Inferring threshold and body coefficient from the highest written level

MODEL AND CONVENTIONS

An n-channel access transistor in a lightly doped pillar writes a high level into a storage capacitor.
- Voltages refer to ground. P: wordline high level. V: cell level. B: bitline high level. The body is held at −Vb.
- The cell starts low and acts as the source, so the source–body voltage is V + Vb ≥ 0.
- Threshold: VT(V) = VT0 + γ(√(φ + V + Vb) − √φ), with γ ≥ 0 and φ > 0.
- The channel conducts while P − V > VT(V) and is off otherwise. The write lasts until the current stops.

DATA (made for this exercise, rounded to the millivolt)

Body: Vb = 0.5 V. Bitline during both writes: B = 2.0 V.

Reading 1: P₁ = 1.2 V, final cell level V₁ = 0.482 V
Reading 2: P₂ = 2.4 V, final cell level V₂ = 1.667 V

Each cell reading has an independent standard error σ = 1 mV, rounding included. P and Vb are taken as free of error. The surface potential is assumed: φ = 0.8 V.

PROBLEM

(a) Find γ and VT0.
(b) Carry the reading errors, and an error of φ, through to both.
(c) Predict the level stored with P₃ = 1.8 V and B = 1.2 V, with its error.

1. FORWARD RESULT

Cutoff: P − V = VT(V). Put u = √(φ + V + Vb), so V = u² − φ − Vb. Then

u² + γu = P − VT0 + γ√φ + φ + Vb.

Since u > 0, the positive root applies:

u = −γ/2 + √(γ²/4 + P − VT0 + γ√φ + φ + Vb)
Vmax = u² − φ − Vb.

P − V − VT(V) falls as V rises. If B < Vmax, the channel still conducts when the cell reaches B, and the current stops there. If B > Vmax, the channel cuts off first. Hence

Vstored = min(Vmax, B).

Both readings lie below the bitline level, so both are cutoff levels.

2. INVERSION

Write uᵢ = √(φ + Vᵢ + Vb) and sᵢ = uᵢ − √φ. Each reading gives an equation linear in the unknowns:

Pᵢ − Vᵢ = VT0 + γsᵢ.

Subtract, using s₂ − s₁ = u₂ − u₁:

γ = [(P₂ − V₂) − (P₁ − V₁)] / (u₂ − u₁)
VT0 = P₁ − V₁ − γs₁.

Numbers:
u₁ = 1.335 V^½, u₂ = 1.722 V^½
P₁ − V₁ = 0.718 V, P₂ − V₂ = 0.733 V
γ = 0.0387 V^½
VT0 = 0.7010 V

The body term γs₂ in the second reading is 32 mV, or 4.6 % of VT0.

3. READING ERRORS

V enters twice: in the drop P − V and in u. Differentiate the linear equation at fixed P, Vb and φ, with du = dV/(2u):

−aᵢ dVᵢ = dVT0 + sᵢ dγ, where aᵢ = 1 + γ/(2uᵢ).

Solve the pair:

dγ = (a₁ dV₁ − a₂ dV₂) / (u₂ − u₁)
dVT0 = (−s₂a₁ dV₁ + s₁a₂ dV₂) / (u₂ − u₁).

For independent errors, to first order:

σ(γ) = σ √(a₁² + a₂²) / (u₂ − u₁) = 0.0037 V^½
σ(VT0) = σ √(s₂²a₁² + s₁²a₂²) / (u₂ − u₁) = 2.5 mV.

The inferred γ is 10 standard errors above zero.

4. ERROR OF THE ASSUMED φ

At fixed readings, ∂uᵢ/∂φ = 1/(2uᵢ). Therefore

∂γ/∂φ = −γ(1/(2u₂) − 1/(2u₁)) / (u₂ − u₁) = γ/(2u₁u₂).

Insert this into the derivative of VT0 = P₁ − V₁ − γ(u₁ − √φ):

∂VT0/∂φ = γs₁s₂ / (2u₁u₂√φ).

For an assumed shift of φ by +0.1 V, the first-order changes are
γ: +8.4 × 10⁻⁴ V^½
VT0: +0.34 mV.
Both are smaller than the corresponding reading errors.

5. PREDICTION

Insert the inferred parameters in the forward result at P₃:

Vmax = 1.0740 V.

This is below B = 1.2 V, so it is the stored level.

The errors of γ and VT0 are correlated, since both come from the same two readings. Carry dV₁ and dV₂ through directly. At fixed P₃,

−a₃ dV₃ = dVT0 + s₃ dγ.

Substituting the two differentials from section 3 gives

dV₃ = w₁ dV₁ + w₂ dV₂
w₁ = a₁(u₂ − u₃) / [a₃(u₂ − u₁)]
w₂ = a₂(u₃ − u₁) / [a₃(u₂ − u₁)].

Here w₁ = 0.470 and w₂ = 0.530. Thus

σ(V₃) = σ √(w₁² + w₂²) = 0.71 mV at fixed φ.

The predicted level has a smaller standard error than a single reading: u₃ lies between u₁ and u₂, and the independent errors are averaged.

The error curve dips below the single-reading error σ between P₁ and P₂, meets it at both, and rises above it outside them. Plotted is σ(V₃) against P₃ for a write that ends by cutoff (B > Vmax), with the two readings, Vb = 0.5 V and φ = 0.8 V held fixed.

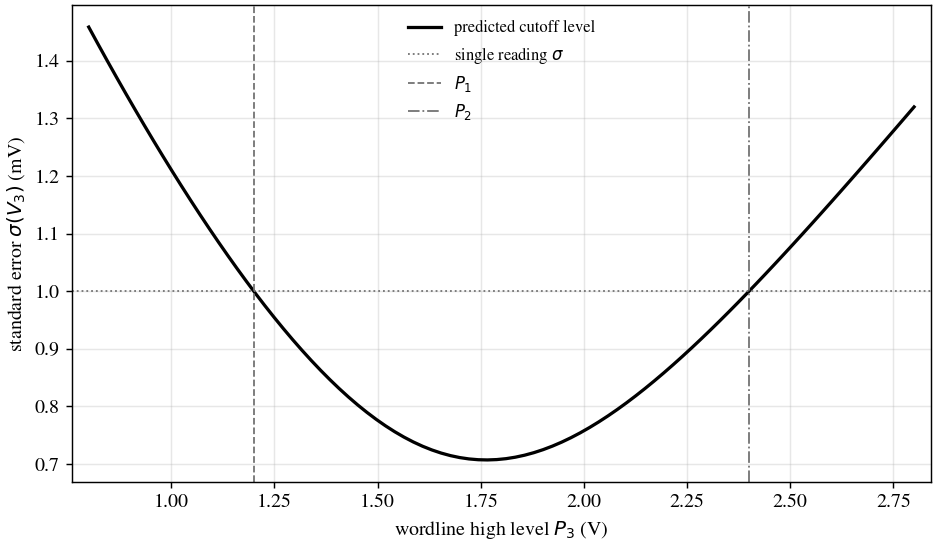

ANSWER

γ = 0.0387 ± 0.0037 V^½
VT0 = 0.7010 ± 0.0025 V
Vstored = 1.0740 ± 0.0007 V

The intervals are one standard error from the readings, at the assumed φ.